Carr–Purcell suppression of diffusion losses

1. Premises and conventions

P1. The sample is a uniform liquid of identical, uncoupled spins with gyromagnetic ratio γ (angular frequency per unit field). Precession changes the magnetization density M at the rate γ M × B.

P2. Between pulses the field points along z and has the value B₀ + Gz. The gradient G is constant in space and time. Transverse components of the static field are left out of the model.

P3. Transverse magnetization relaxes at a rate 1/T₂ that is independent of position and of the pulse timing.

P4. The molecules diffuse freely, with one isotropic coefficient D. There are no walls and no flow. A molecule carries its spin with it.

P5. The pulses are instantaneous and have their nominal angles at every position. A 90° pulse at t = 0 leaves a uniform magnetization m₀ > 0 along the x axis of the rotating frame. Then n pulses of 180° about that axis follow, at t = τ, 3τ, …, (2n − 1)τ.

The pulse spacing is TE = 2τ. TE is a single symbol, so TE² means (TE)². The frame rotates with the precession at z = 0. In this frame the transverse magnetization is written as one complex field, m = Mx + iMy, and m* is its complex conjugate.

2. Equation of motion

For a field B along z, P1 gives ∂Mx/∂t = γB My and ∂My/∂t = −γB Mx. Adding i times the second equation to the first shows that Mx + iMy changes at the rate −iγB(Mx + iMy). The rotating frame removes the factor exp(−iγB₀t) and leaves the term −iγGz m.

Relaxation adds −m/T₂ (P3). By P4 and Fick's law the diffusive flux of m is −D∇m, and its negative divergence adds D∇²m. The sum is the Bloch–Torrey equation,

∂m/∂t = −iγGz m − m/T₂ + D∇²m.   (1)

A 180° rotation about x sends (Mx, My, Mz) to (Mx, −My, −Mz). Each refocusing pulse therefore acts as

m → m*.   (2)

Neither (1) nor (2) mixes Mz into m, so longitudinal relaxation does not enter the transverse signal.

Equation (1) has at most one bounded solution for a given initial state. The difference w of two such solutions obeys

∂|w|²/∂t = D∇²|w|² − 2D|∇w|² − 2|w|²/T₂ ≤ D∇²|w|².

Since w starts at zero, the maximum principle for the diffusion equation keeps it at zero. It is thus enough to find one bounded solution.

3. Solution as a damped helix

The initial state is uniform and the precession rate is linear in z. Try

m(z, t) = A(t) exp[−ik(t)z],   (3)

with A and k real, A(0) = m₀ and k(0) = 0. This is a helix of amplitude A and pitch 2π/|k|. Insert (3) into (1) and divide by m:

(1/A) dA/dt − iz dk/dt = −iγGz − 1/T₂ − Dk².

The imaginary and real parts give

dk/dt = γG,   (4)

(1/A) dA/dt = −1/T₂ − Dk².   (5)

The gradient winds the helix, and diffusion damps it at the rate Dk². By (2), a pulse preserves the form (3), with

k → −k,   A → A.   (6)

Because A is continuous at the pulses, (5) can be integrated across the whole train:

A(t) = m₀ exp[−t/T₂ − D b(t)],   b(t) = ∫₀ᵗ k(t′)² dt′.   (7)

Take as the signal the mean of m over an observed slab −L/2 < z < L/2 of the liquid. From (3) this mean is A sin(kL/2)/(kL/2). The factor multiplying A reaches its maximum, 1, at k = 0. An echo is an instant at which k = 0. Its amplitude is A, whatever the value of L.

4. The wavenumber under the pulse train

After j pulses, and until the next one,

k(t) = γG(t − 2jτ).   (8)

The proof is by induction. For j = 0, (8) follows from (4) and k(0) = 0. Suppose that it holds for j. Just before the next pulse, at t = (2j + 1)τ, it gives k = γGτ. The pulse changes this to −γGτ by (6). That is the value of γG[t − 2(j + 1)τ] at the same instant, and (4) supplies the same slope afterwards. Hence (8) holds for j + 1.

So k is a sawtooth between −γGτ and +γGτ. It passes through zero at t = 2jτ, and echo j forms at t = j TE. However long the train lasts, |k| does not exceed |γG|τ.

5. The echo amplitude

Call the interval from one zero of k to the next a cycle. It lasts 2τ and has a pulse at its centre. Let u be the time since the start of the cycle. By (8), k = γGu before the pulse and k = γG(u − 2τ) after it. One cycle adds to b the amount

γ²G² [∫ from 0 to τ of u² du + ∫ from τ to 2τ of (u − 2τ)² du] = γ²G² (τ³/3 + τ³/3) = (2/3)γ²G²τ³.

All cycles contribute equally. At the nth echo, t = 2nτ,

b = (2/3) n γ²G²τ³ = γ²G²τ² t/3.   (9)

Insert (9) into (7). The normalized echo amplitude E = A/m₀ is

E = exp(−t/T₂ − γ²G²Dτ² t/3),   t = 2nτ.   (10)

No expansion in G, D or τ was made. Under P1–P5, (10) holds at the echo times for every n ≥ 1 and every τ > 0.

Fixed spacing. The exponent of (10) is linear in t, so the echoes lie on a single exponential, E = exp(−t/T₂,app). With τ = TE/2 its rate is

1/T₂,app = 1/T₂ + R_D,   R_D = (γG TE)² D/12.   (11)

Fixed total time. Put τ = t/(2n) in (10). Then E = exp(−t/T₂ − Xₙ), with the diffusive exponent

Xₙ = γ²G²D t³/(12n²) = X₁/n².   (12)

Here X₁ = γ²G²Dt³/12 belongs to a single refocusing pulse at t/2, the Hahn echo. Dividing the same time into n cycles lowers the diffusive exponent by the factor n². The term t/T₂ is unchanged, and E tends to exp(−t/T₂) as n → ∞.

6. The same result from random phases

Follow one molecule and give its transverse spin the phase factor exp(iφ). Relaxation multiplies all spins by exp(−t/T₂) and can be set aside. Between pulses dφ/dt = −γGz, and by (2) a pulse sends φ to −φ. Across cycle j, therefore,

φⱼ = −φⱼ₋₁ + ψⱼ,

ψⱼ = γG [∫ from 0 to τ of z du − ∫ from τ to 2τ of z du].   (13)

The two halves are equally long, so the position at the start of the cycle cancels. A spin at rest has ψⱼ = 0. In (13), z may thus be replaced by the displacement ζ(u) since the start of the cycle.

Free diffusion (P4) makes ζ a Gaussian process with zero mean, independent increments and ⟨ζ(u)²⟩ = 2Du. For u < u′ the increment ζ(u′) − ζ(u) is independent of ζ(u), which gives

⟨ζ(u)ζ(u′)⟩ = 2D min(u, u′).

Square (13) and average:

⟨ψⱼ²⟩ = 2Dγ²G² (I₁₁ + I₂₂ − 2I₁₂).

Each I is a double integral of min(u, u′), and its indices name the halves of the cycle in which u and u′ lie.

Both in the first half: by symmetry, I₁₁ is twice the integral over u′ < u, so I₁₁ = 2∫ from 0 to τ of (u²/2) du = τ³/3.

Both in the second half: shifting both times by τ adds τ to the minimum, so I₂₂ = τ³ + τ³/3 = 4τ³/3.

One in each half: the minimum is the earlier time, so I₁₂ = τ·τ²/2 = τ³/2.

Hence ⟨ψⱼ²⟩ = (4/3)γ²G²Dτ³. Different cycles involve displacements over disjoint intervals, so the ψⱼ are independent. With φ₀ = 0, the phase φₙ is a sum of the ψⱼ with alternating signs. It is Gaussian with zero mean, and the variances add:

⟨φₙ²⟩ = (4/3) n γ²G²Dτ³.

The characteristic function of a Gaussian variable then gives

⟨exp(iφₙ)⟩ = exp(−⟨φₙ²⟩/2) = exp[−(2/3) n γ²G²Dτ³],

which is the factor exp(−Db) with b from (9). This accounts for the power of n in (12). At fixed t the phase variance of one cycle scales as τ³, hence as 1/n³, and n independent cycles add up to 1/n².

7. Choice of spacing

The two rates in (11) are equal at the crossover spacing

TE_c = [12/(γ²G²D T₂)]^(1/2).   (14)

In terms of it, (11) reads

T₂,app = T₂/[1 + (TE/TE_c)²].

To keep T₂,app below T₂ by no more than a fraction ε, with 0 < ε < 1, one needs 1 + (TE/TE_c)² ≤ 1/(1 − ε), that is

TE ≤ TE_c [ε/(1 − ε)]^(1/2).   (15)

By (11), 1/T₂,app plotted against TE² is a straight line with intercept 1/T₂ and slope γ²G²D/12. For known γG, decays at two different spacings therefore determine both T₂ and D.

8. Numerical illustration: water in a logging-tool gradient

The gradient is G = 0.2 T/m, and TE runs from 0.2 to 2 ms. Water is represented by a model liquid that obeys P1–P5, with the assumed parameters γ = 2.7 × 10⁸ rad s⁻¹ T⁻¹, D = 2 × 10⁻⁹ m²/s and T₂ = 2 s. The results below are the model's.

The slope of 1/T₂,app against TE² is γ²G²D/12 = 4.86 × 10⁵ s⁻³, and the intercept is 1/T₂ = 0.500 s⁻¹. The table gives R_D and T₂,app from (11). It also gives n, Xₙ from (12) and E from (10) for the echo at t = 0.4 s.

TE (ms)    R_D (s⁻¹)    T₂,app (s)    n    Xₙ    E
0.2    0.0194    1.93    2000    0.00778    0.812
0.5    0.121    1.61    800    0.0486    0.780
1    0.486    1.01    400    0.194    0.674
2    1.94    0.409    200    0.778    0.376

Relaxation alone would leave E = 0.819 at this time. A single refocusing pulse would give the diffusive exponent X₁ = 31104. The 200 pulses of the last row reduce it to 0.778. The first row has 10 times as many pulses, and its exponent is smaller by a further factor of 100.

The crossover (14) lies inside the range of spacings, at TE_c = 1.01 ms. At TE = 2 ms diffusion is the larger loss, with R_D equal to 3.89 times 1/T₂. For a tolerance ε = 0.05, (15) requires TE ≤ 0.233 ms. The spacing TE = 0.2 ms meets this condition, with T₂,app lying 3.7 % below T₂.

The echo decay rate 1/T₂,app stays close to 1/T₂ at short spacings and bends over near TE_c = 1.01 ms to follow R_D, which grows as TE². The figure shows (11) and its two terms against TE on logarithmic axes, for G = 0.2 T/m, D = 2 × 10⁻⁹ m²/s and T₂ = 2 s, with points at the four spacings of the table. Only the shortest of these lies within the limit (15) for ε = 0.05.

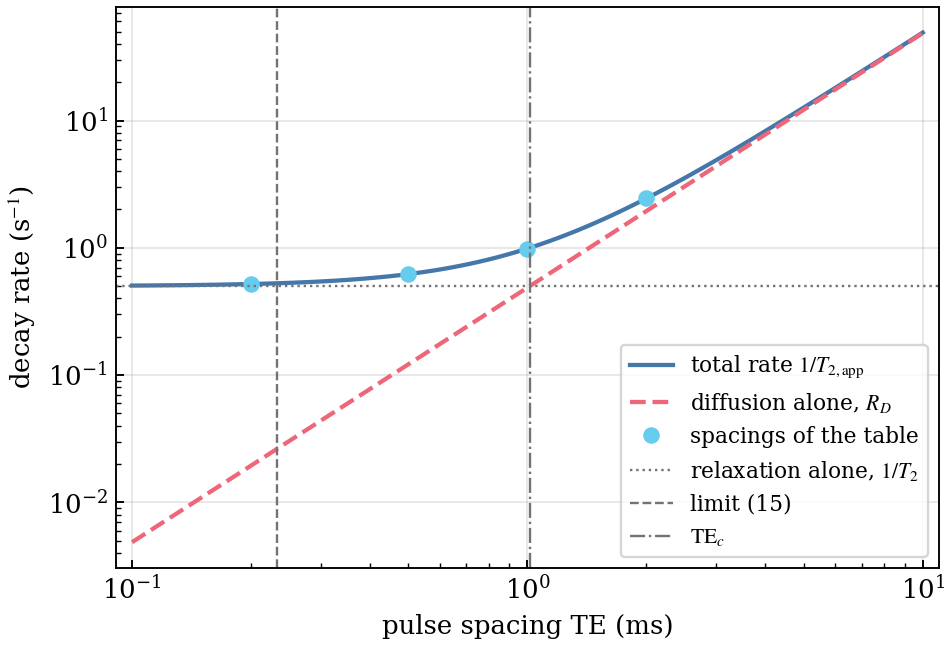

